\section*{Quantum frequency conversion as a beam splitter}

In Bragg-scattering four-wave mixing a signal photon (mode 1) and a photon of pump $p$ are replaced by an idler photon (mode 2) and a photon of pump $q$. The carrier frequencies obey $\omega_2=\omega_1+\omega_p-\omega_q$. With undepleted pumps the process acts as a beam splitter whose two ports are the signal and idler frequencies.

\subsection*{Premises}

\begin{enumerate}
\item The model consists of four co-polarized modes $j=1,2,p,q$ of a ring of circumference $\ell$, with $[a_j,a_k^\dagger]=\delta_{jk}$ and unpumped resonance frequencies $\Omega_j$. The azimuthal numbers satisfy $m_1+m_p=m_2+m_q$. No other two pair sums $m_j+m_k$, including those with $j=k$, coincide.
\item The medium has an instantaneous Kerr index $n_0+n_2I$, where $I$ is the intensity and $n_2>0$. It is treated to first order in $n_2$ and in the rotating-wave approximation. The modes share the effective area $\mathcal A$ and the group velocity $v=c/n_0$. In coupling constants and photon energies their frequencies are replaced by the mean $\omega$.
\item The pumps are classical, monochromatic and undepleted, with photon numbers $N_p$ and $N_q$.
\item Each carrier coincides with its Kerr-shifted resonance at the pump powers considered (phase matching).
\item When the ring is coupled to a bus waveguide, each mode loses energy to the bus at the rate $\Gamma_e$ and to loss channels at the rate $\Gamma_i$, with $\Gamma=\Gamma_e+\Gamma_i$. Both couplings are Markovian, and the loss channels are in vacuum.
\end{enumerate}

\subsection*{Statement}

\textbf{(a) Beam splitter.} In frames rotating at the carriers, signal and idler evolve under
\begin{equation}\label{eq:H}
H=i\hbar\kappa\,(a_1a_2^\dagger-a_1^\dagger a_2),\qquad
\kappa=2g_0\sqrt{N_pN_q},\qquad
g_0=\frac{\hbar\omega^2c\,n_2}{n_0^2\mathcal A\ell}.
\end{equation}
Without loss or bus coupling, and with $\theta=\kappa t$,
\begin{equation}\label{eq:bs}
\begin{pmatrix}a_1(t)\\ a_2(t)\end{pmatrix}
=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix}
\begin{pmatrix}a_1(0)\\ a_2(0)\end{pmatrix}.
\end{equation}
For an idler initially in vacuum, the fraction of photons converted is $\eta=\sin^2\theta$. At $\theta=\pi/2$ the signal state passes to the idler without added noise.

\textbf{(b) Straight guide.} In a lossless, phase-matched guide of length $L$ carrying pump powers $P_p$ and $P_q$,
\begin{equation}\label{eq:guide}
\eta=\sin^2\!\big(L\sqrt{\eta_{\mathrm n}P_p}\big),\qquad
\eta_{\mathrm n}=4\gamma^2P_q,\qquad
\gamma=\frac{\omega n_2}{c\mathcal A}.
\end{equation}
At fixed $P_q$, conversion is first complete at $P_p=\pi^2/(4\eta_{\mathrm n}L^2)$.

\textbf{(c) Driven ring.} For a signal at the carrier frequency and a power $P$ of each pump in the bus, the bus-to-bus efficiency is
\begin{equation}\label{eq:ring}
\eta=\xi^2\frac{4C}{(1+C)^2},\qquad
\xi=\frac{\Gamma_e}{\Gamma},\qquad
C=\frac{4\kappa^2}{\Gamma^2}=\Big(\frac{P}{P_*}\Big)^2,\qquad
P_*=\frac{\hbar\omega\Gamma^3}{16g_0\Gamma_e}.
\end{equation}
Its maximum is $\xi^2$, reached at $P=P_*$. For $\Gamma_i=0$ the ring realizes the matrix in \eqref{eq:bs} with $\theta=2\arctan\sqrt C$.

\textbf{(d) Statistics.} Let the signal occupy one mode or wave packet $A$, with $\langle A^\dagger A\rangle>0$, and let all other signal and idler input modes be in vacuum. Let $B$ be the converted mode and $\eta>0$ its conversion efficiency. Define $g^{(2)}_A=\langle A^{\dagger2}A^2\rangle/\langle A^\dagger A\rangle^2$ and the quadrature $X_A=A+A^\dagger$, whose vacuum variance is 1, and likewise for $B$. Then
\begin{equation}\label{eq:stat}
g^{(2)}_B=g^{(2)}_A,\qquad
\operatorname{Var}X_B=\eta\operatorname{Var}X_A+1-\eta .
\end{equation}

\subsection*{Proof of (a)}

A single mode holding $N$ photons has the intensity $I=N\hbar\omega v/(\mathcal A\ell)$. Its resonance frequency is inversely proportional to the index, so it shifts by $-\omega n_2I/n_0=-g_0N$, with $g_0$ as in \eqref{eq:H}. The local quartic interaction that produces this shift is
\begin{equation}\label{eq:kerr}
H_{\mathrm K}=-\frac{\hbar g_0}{2}\int_0^\ell\frac{dz}{\ell}\,\psi^{\dagger2}\psi^2,\qquad
\psi(z)=\sum_j a_j\,e^{2\pi i m_jz/\ell}.
\end{equation}
The integral keeps the products whose created and annihilated pairs have equal sums of azimuthal numbers. A pair of distinct modes occurs twice in $\psi^2$ and twice in $\psi^{\dagger2}$, which gives a factor 4. By premise 1,
\begin{equation}\label{eq:terms}
\frac{H_{\mathrm K}}{\hbar g_0}=-\frac12\sum_j a_j^{\dagger2}a_j^2
-2\sum_{j<k}a_j^\dagger a_j\,a_k^\dagger a_k
-2\big(a_2^\dagger a_q^\dagger a_1a_p+\text{h.c.}\big).
\end{equation}

Replace the pump operators by $\alpha_pe^{-i\omega_pt}$ and $\alpha_qe^{-i\omega_qt}$, with $|\alpha_{p,q}|^2=N_{p,q}$. We take signal and idler to be weak in the sense that terms quartic in them are dropped. The first two sums then shift both $\Omega_1$ and $\Omega_2$ by $-2g_0(N_p+N_q)$. They shift $\Omega_p$ by $-g_0(N_p+2N_q)$ and $\Omega_q$ by $-g_0(N_q+2N_p)$. Premise 4 therefore requires
\begin{equation}\label{eq:match}
\Omega_2-\Omega_1=\Omega_p-\Omega_q+g_0(N_p-N_q).
\end{equation}
In frames rotating at $\omega_1$ and $\omega_2$, the shifted free terms and the time dependence of the coupling both drop out. What remains is $-2\hbar g_0\alpha_p\alpha_q^*\,a_1a_2^\dagger+\text{h.c.}$ We choose the constant phase of $a_2$ so that $-2g_0\alpha_p\alpha_q^*$ becomes $i\kappa$ with $\kappa>0$. This gives \eqref{eq:H}.

The Heisenberg equations $\dot a_j=(i/\hbar)[H,a_j]$ read
\begin{equation}\label{eq:heis}
\dot a_1=-\kappa a_2,\qquad \dot a_2=\kappa a_1 .
\end{equation}
Hence $\ddot a_j=-\kappa^2a_j$, and the initial values and slopes fix the solution \eqref{eq:bs}. Its matrix is orthogonal, so it preserves the commutators and the total photon number. With the idler initially in vacuum, $\langle a_2^\dagger a_2\rangle_t=\sin^2\theta\,\langle a_1^\dagger a_1\rangle_0$.

To follow the state, put $U=e^{-iHt/\hbar}$. Equation \eqref{eq:bs} gives $U^\dagger a_jU$, and reversing the sign of $\theta$ gives $Ua_1^\dagger U^\dagger=a_1^\dagger\cos\theta+a_2^\dagger\sin\theta$. Since $H$ annihilates the vacuum, $U|0,0\rangle=|0,0\rangle$. Applying the binomial theorem to $|n,0\rangle=a_1^{\dagger n}|0,0\rangle/\sqrt{n!}$ yields
\begin{equation}\label{eq:fock}
U|n,0\rangle=\sum_{k=0}^n\binom nk^{1/2}\cos^{n-k}\!\theta\,\sin^k\!\theta\;|n-k,k\rangle .
\end{equation}
At $\theta=\pi/2$ this is $|0,n\rangle$, with coefficient 1 for every $n$. By linearity, superpositions, mixtures and entanglement with a third system pass unchanged from signal to idler.

\subsection*{Proof of (b)}

Take $\ell$ as a quantization length along the guide, and replace modes 1 and 2 by bands around their carriers. Signal and idler components with the same wave-number offset are coupled by \eqref{eq:H}. Because the group velocities are equal, they also have the same frequency offset, so every such pair obeys \eqref{eq:heis} in the moving frame. Each slice of the field interacts for the time $t=L/v$. The pump powers are $P_j=N_j\hbar\omega v/\ell$, whence
\begin{equation}
\theta=\frac{\kappa L}{v}=\frac{2g_0\ell L}{\hbar\omega v^2}\sqrt{P_pP_q}=2\gamma L\sqrt{P_pP_q}.
\end{equation}
This is \eqref{eq:guide}. Setting $\theta=\pi/2$ gives $P_p=\pi^2/(4\eta_{\mathrm n}L^2)$. For equal pump powers $P$ the same condition reads $PL=\pi/(4\gamma)$.

\subsection*{Proof of (c)}

Let $s_j$ and $f_j$ be the input fields of the bus and the loss channels, with $[s_j(t),s_k^\dagger(t')]=\delta_{jk}\delta(t-t')$ and likewise for $f_j$. Under premise 5, input--output theory extends \eqref{eq:heis} to
\begin{equation}
\dot a_1=-\tfrac12\Gamma a_1-\kappa a_2+F_1,\qquad
\dot a_2=-\tfrac12\Gamma a_2+\kappa a_1+F_2,
\end{equation}
where $F_j=\sqrt{\Gamma_e}\,s_j+\sqrt{\Gamma_i}\,f_j$. The outgoing bus fields are $b_j=\sqrt{\Gamma_e}\,a_j-s_j$.

For Fourier components varying as $e^{-i\nu t}$, put $D=\Gamma/2-i\nu$ and $\Delta=D^2+\kappa^2$. The equations become $Da_1+\kappa a_2=F_1$ and $Da_2-\kappa a_1=F_2$, with the solution
\begin{equation}\label{eq:sol}
a_1=\frac{DF_1-\kappa F_2}{\Delta},\qquad a_2=\frac{\kappa F_1+DF_2}{\Delta}.
\end{equation}
The idler output is therefore
\begin{equation}\label{eq:out}
b_2=Ts_1+Rs_2+\frac{\sqrt{\Gamma_e\Gamma_i}}{\Delta}\,(\kappa f_1+Df_2),\qquad
T=\frac{\Gamma_e\kappa}{\Delta},\qquad R=\frac{\Gamma_eD}{\Delta}-1 .
\end{equation}
The squared moduli of the four coefficients sum to
\begin{equation}\label{eq:sum}
1+\Gamma_e\Gamma\,\frac{\kappa^2+|D|^2}{|\Delta|^2}-2\Gamma_e\operatorname{Re}\frac D\Delta=1,
\end{equation}
because $\operatorname{Re}(D\Delta^*)=\tfrac12\Gamma(|D|^2+\kappa^2)$. Thus $b_2$ has the commutator of a free field.

At $\nu=0$ we have $\Delta=\Gamma^2(1+C)/4$ and $T=2\xi\sqrt C/(1+C)$, whose square is the efficiency in \eqref{eq:ring}. The identity $4C/(1+C)^2=1-(1-C)^2/(1+C)^2$ places the maximum at $C=1$. For $\Gamma_i=0$, $R=(1-C)/(1+C)=\cos\theta$ and $T=\sin\theta$ with $\theta=2\arctan\sqrt C$. Equation \eqref{eq:sol} then also gives $b_1=Rs_1-Ts_2$, which completes the beam-splitter matrix.

A resonant pump with photon flux $P/\hbar\omega$ in the bus has a steady amplitude given by $\tfrac12\Gamma|\alpha|=\sqrt{\Gamma_eP/\hbar\omega}$. Each pump therefore stores
\begin{equation}\label{eq:N}
N=\frac{4\Gamma_eP}{\hbar\omega\Gamma^2}
\end{equation}
photons, and $\sqrt C=4g_0N/\Gamma=P/P_*$, as stated.

At $C=1$, $|\Delta|^2=(\Gamma^2/2-\nu^2)^2+\Gamma^2\nu^2=\Gamma^4/4+\nu^4$. The conversion spectrum is then
\begin{equation}\label{eq:band}
|T(\nu)|^2=\frac{\xi^2}{1+4\nu^4/\Gamma^4},
\end{equation}
with a full width at half maximum of $\sqrt2\,\Gamma$.

\subsection*{Proof of (d)}

For the ring, normalize the Fourier components so that $[s_1(\nu),s_1^\dagger(\nu')]=\delta(\nu-\nu')$. A wave packet with spectrum $u(\nu)$ and $\int|u|^2d\nu=1$ has the operator $A=\int u^*s_1\,d\nu$. Define
\begin{equation}\label{eq:packet}
\eta=\int|T|^2|u|^2\,d\nu,\qquad B=\frac1{\sqrt\eta}\int T^*u^*\,b_2\,d\nu .
\end{equation}
By \eqref{eq:sum}, $[B,B^\dagger]=1$. Write $s_1(\nu)$ as $u(\nu)A$ plus modes orthogonal to $u$, and insert \eqref{eq:out}. The coefficient of $A$ in $B$ is $\sqrt\eta$. The remainder consists of annihilation operators of vacuum modes, and its commutator with its adjoint must be $1-\eta$. Hence
\begin{equation}\label{eq:channel}
B=\sqrt\eta\,A+\sqrt{1-\eta}\,V,
\end{equation}
where $V$ is a normalized vacuum mode that commutes with $A$ and $A^\dagger$. Equation \eqref{eq:bs} has the same form, with $A=a_1(0)$ and $B=\pm a_2(t)$ according to the sign of $\sin\theta$.

In a normally ordered product, every term containing $V$ or $V^\dagger$ has zero mean. Therefore
\begin{equation}
\langle B^{\dagger k}B^k\rangle=\eta^k\langle A^{\dagger k}A^k\rangle .
\end{equation}
The factor $\eta^2$ cancels between the numerator and denominator of $g^{(2)}_B$. Further, $X_B=\sqrt\eta\,X_A+\sqrt{1-\eta}\,X_V$ is a sum of uncorrelated terms with $\operatorname{Var}X_V=1$, so their variances add. This proves \eqref{eq:stat}. Incomplete conversion thus preserves $g^{(2)}$ while it moves a squeezed variance toward the vacuum value.

\subsection*{Numerical illustration}

Consider a model of a Si$_3$N$_4$ ring. All its parameters are assumed, and the results are those of the model: $n_0=2.0$, $n_2=0.25\ \mathrm{nm^2/W}$, $\mathcal A=1.0\ \mu\mathrm m^2$, radius $50\ \mu\mathrm m$, mean vacuum wavelength $1550$ nm, $\Gamma_e/2\pi=900$ MHz and $\Gamma_i/2\pi=100$ MHz.

The resonances $1,2,p,q$ are assumed to lie $3$, $5$, $-3$ and $-5$ mode spacings from the mean frequency, the spacing being $v/\ell=477$ GHz. This choice satisfies premise 1 and, for equal pumps, \eqref{eq:match}. The signal is shifted upward by $954$ GHz.

Equation \eqref{eq:H} gives $g_0=9.29\ \mathrm{s^{-1}}$. By \eqref{eq:ring} and \eqref{eq:N}, the optimum is $P_*=37.8$ mW per pump, which stores $169$ million photons in each pump mode. The efficiency there is $\xi^2=0.810$, and the conversion bandwidth is $\sqrt2\,\Gamma/2\pi=1.41$ GHz. At either $P_*/2$ or $2P_*$ the efficiency falls to $0.518$. A lossless straight guide of the same cross-section has $\gamma=1.01\ \mathrm{W^{-1}m^{-1}}$ and would need $L=20.5$ m for complete conversion with the power $P_*$ in each pump.

Let the ring, pumped at $P_*$, receive a wave packet whose spectrum $|u|^2$ is a Gaussian centred on the carrier, with standard deviation $2\pi\times300$ MHz. Equations \eqref{eq:band} and \eqref{eq:packet} give $\eta=0.762$. A squeezed input with $\operatorname{Var}X_A=0.25$ emerges with $\operatorname{Var}X_B=0.428$. A two-photon input is converted whole with probability $\eta^2=0.581$, and the idler keeps the input value $g^{(2)}=1/2$.

The power $P$ of each pump is varied in the figure, which shows the efficiency of this ring for a signal at the carrier and for the Gaussian wave packet, with $\Gamma_e/2\pi=900$ MHz and $\Gamma_i/2\pi=100$ MHz held fixed and phase matching maintained. At the carrier the efficiency rises to $\xi^2=0.810$ at $P_*=37.8$ mW and falls again under stronger pumping. The wave packet reaches a lower maximum at a somewhat higher power, because its detuned components need a larger $\kappa$ for their best conversion.

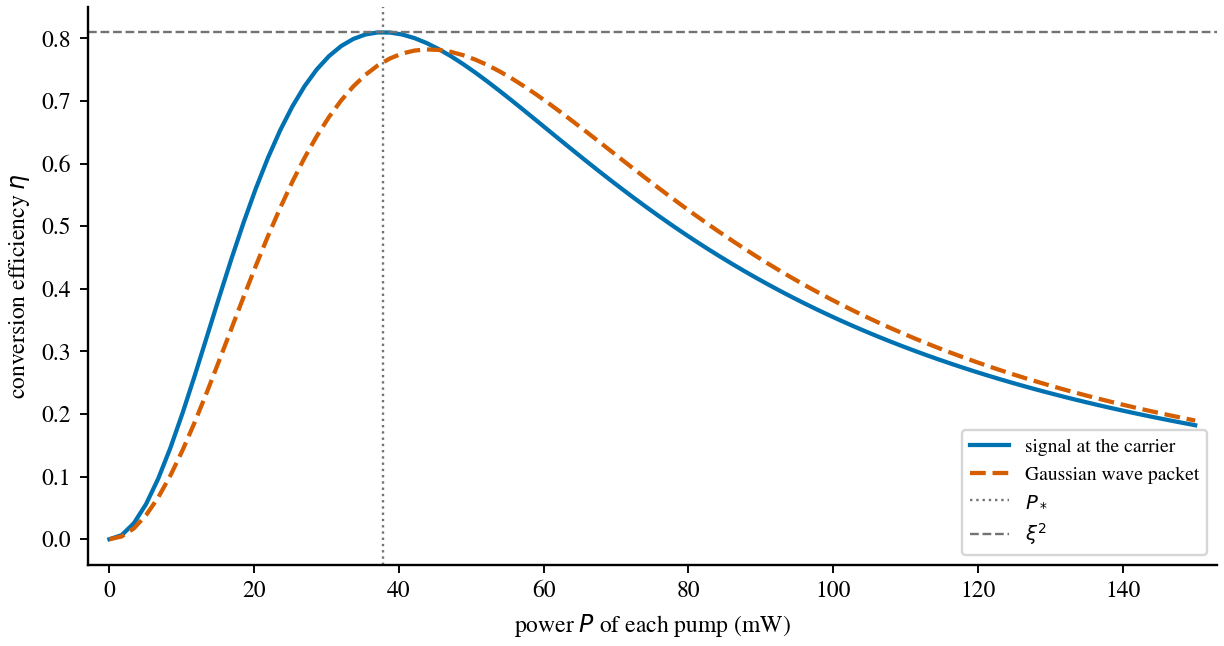

